# Where the parabolic band is good enough in an inverted semiconductor

When electrons fill a conduction band, the simplest estimate treats the band as a parabola with one fixed mass, its edge mass $m_0^*$. We tested this for a semiconductor with HgTe-like parameters, in which the s-like level lies $|E_g| = 0.308$ eV below the p-like level where the conduction band starts. The reference is a three-level Kane model at zero temperature, without the free-electron term and more distant bands; the errors measure departures from this model, not from experiment.

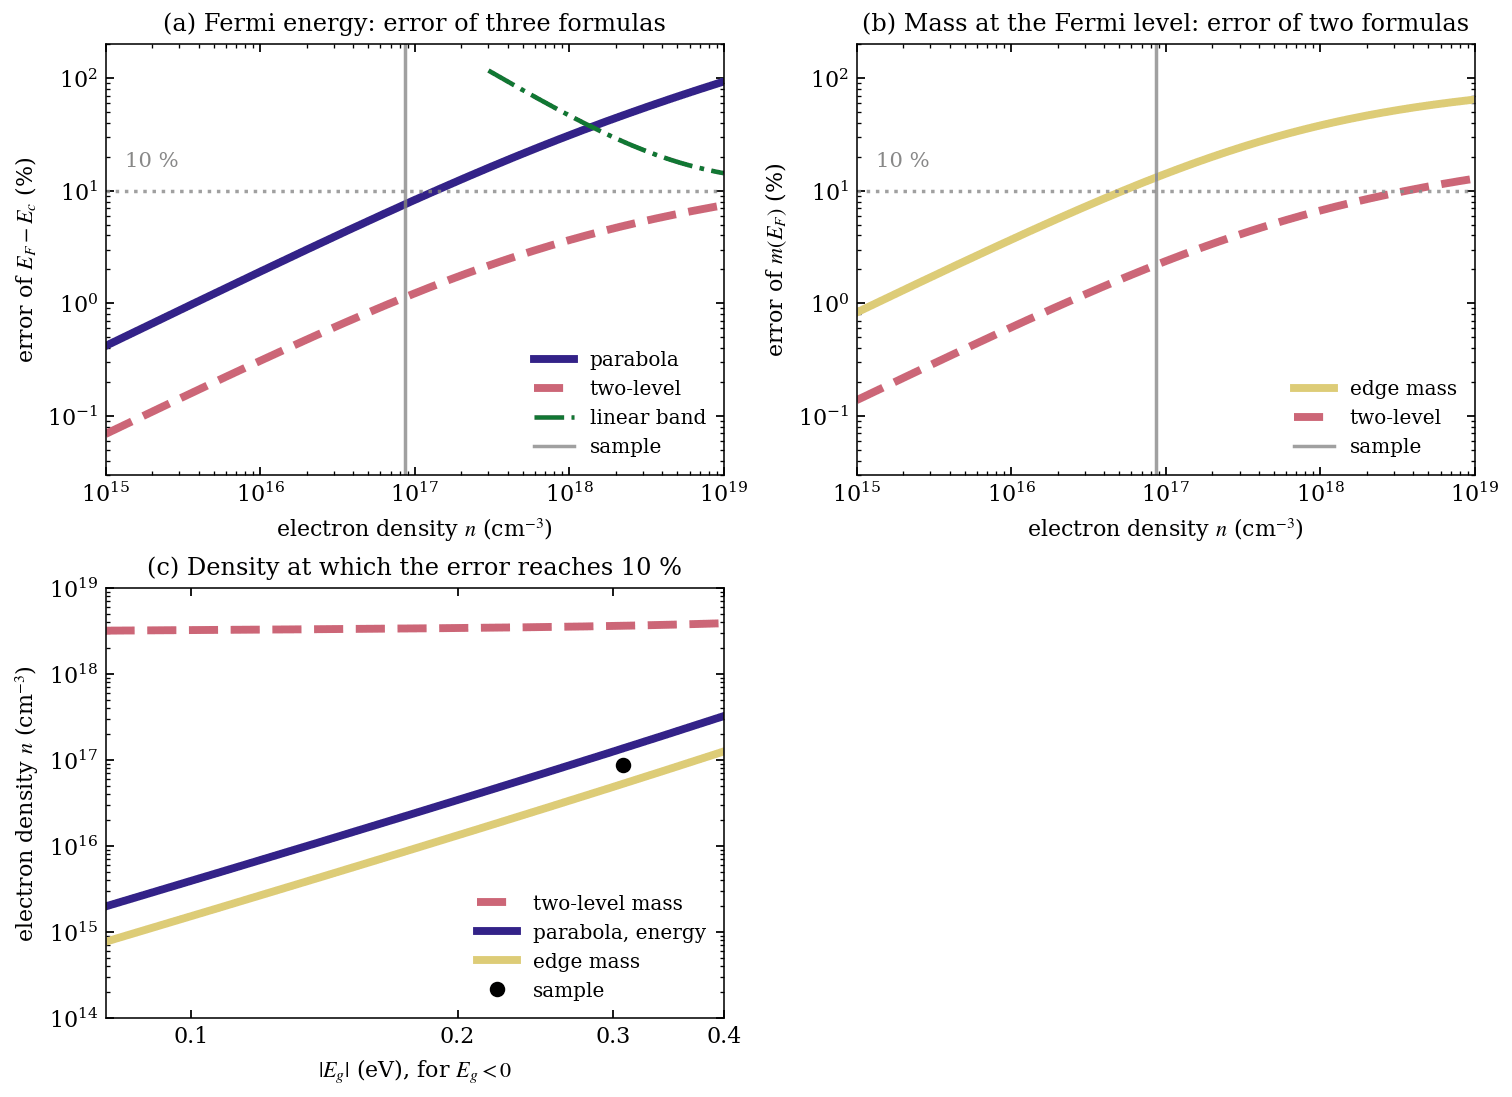

**Figure 1. Errors of simple band formulas.** (a) Fermi energy $E_F$, measured from the band edge $E_c$, and (b) electron mass at $E_F$, against electron density $n$. Errors are absolute percentages; dotted lines mark 10 %, grey vertical lines a sample with $n = 8.7\times10^{16}$ cm⁻³. "Two-level" omits the split-off band, which lies 1.08 eV below the band edge. (c) Density at which each error reaches 10 %, for different level separations $|E_g|$; the other parameters are fixed.

For a 10 % tolerance, the parabola gives the Fermi energy up to about $1.4\times10^{17}$ cm⁻³, but the edge mass serves only up to about $5\times10^{16}$ cm⁻³. The sample falls between these limits: in (a) and (b), its grey line meets the solid curves on opposite sides of the 10 % mark. The two-level formula shows why. With $E = E_F - E_c$, it reads

$$E\left(1+\frac{E}{|E_g|}\right)=E_{\text{par}}, \qquad m = m_0^*\left(1+\frac{2E}{|E_g|}\right),$$

where $E_{\text{par}}$ is the parabolic energy and $m$ the mass at the Fermi level. The correction to the mass is twice that to the energy.

Both limits shrink quickly with $|E_g|$. In (c), the dark-blue line falls almost ninefold between 0.2 and 0.1 eV. A factor of 8 follows from the two-level formula, where the limiting density scales as $|E_g|^3$; the finite distance to the split-off band adds the rest. Moving the black dot left at constant height until it meets the dark-blue line gives the smallest $|E_g|$ for which the parabolic energy is still acceptable at the sample's density.

The two-level formula extends the range for the mass to about $3.6\times10^{18}$ cm⁻³, and its energy stays within 10 % over the whole range drawn. Its limit in (c) is nearly flat because its error comes from the omitted split-off band, whose distance is fixed. A purely linear band is no substitute: it overtakes the parabola at the crossing in (a), but the height of that crossing shows how poor both have become.

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
